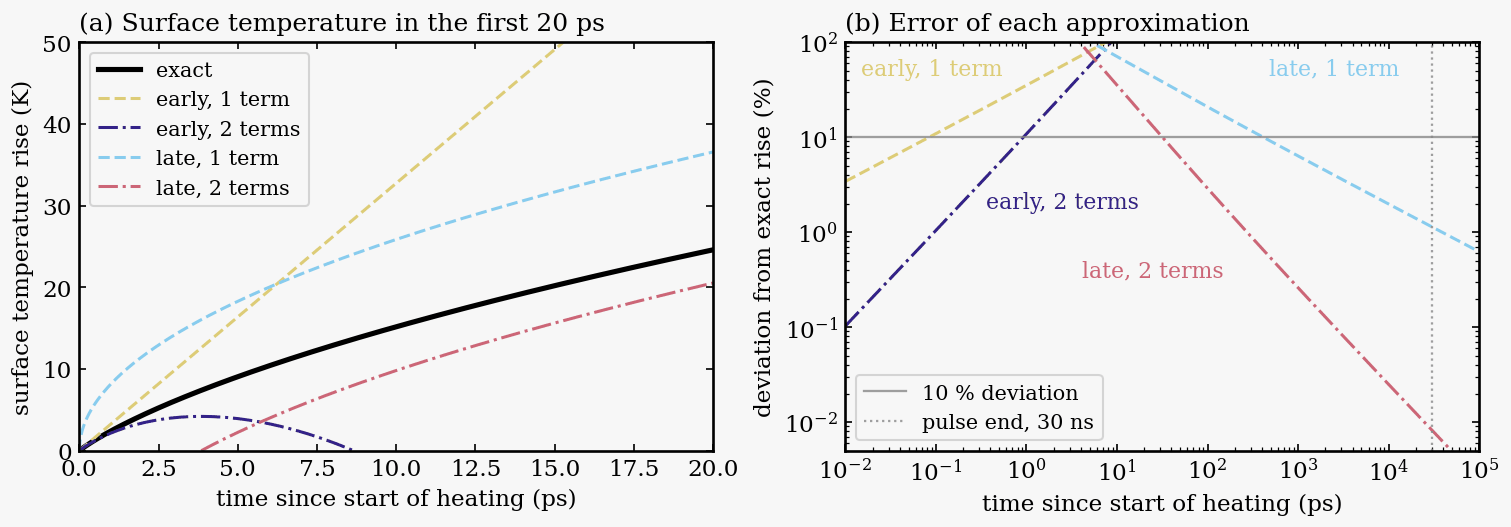

A program must give the surface temperature of silicon under a 30 ns laser pulse. The model is heat conduction with constant properties, with light absorbed over a depth $\delta$. Its exact solution contains $e^{S^2}\operatorname{erfc}(S)$, where $S=\sqrt{Dt}/\delta$, $D$ is the thermal diffusivity and $t$ is time. Computed factor by factor, this product overflows late in the pulse, so the program uses series for small $S$ ("early") and large $S$ ("late").

**Which scheme stays within 10 % of the exact solution throughout the pulse?**

**A.** Switch from the early to the late two-term formula where their error curves cross.

**B.** Use the two-term formulas at the ends and their average in between, so that errors cancel.

**C.** Use the two-term formulas at the ends and the one-term formulas in between, switching where those two cross.

**D.** Use the two-term formulas at the ends and the exact expression in between, for about one and a half decades of time.

**Answer: D.** In panel (b), follow the grey horizontal line from the dark blue curve to the salmon one: that stretch is the bridge. Between the yellow and light blue curves it would span more than three and a half decades. The second term shortens it by changing the slopes. With one term, a tenfold smaller error requires moving a hundredfold in time; with two, about tenfold. The first omitted term sets the relative error, which now scales as $S^2$ or $1/S^2$ instead of $S$ or $1/S$. Near $S=1$, at about 5 ps, neither $S$ nor $1/S$ is small.

**Why the others fail**

- **A:** At that crossing, both formulas miss more than half of the rise.
- **B:** In panel (a), both two-term curves run below the black one. Errors of the same sign cannot cancel.
- **C:** Where the yellow and light blue curves meet in panel (a), they agree with each other at nearly twice the exact rise.

The 10 % measures fidelity to the model. In real silicon, excited carriers spread beyond $\delta$ within a picosecond, so the bridge region is not a reliable picture of the material.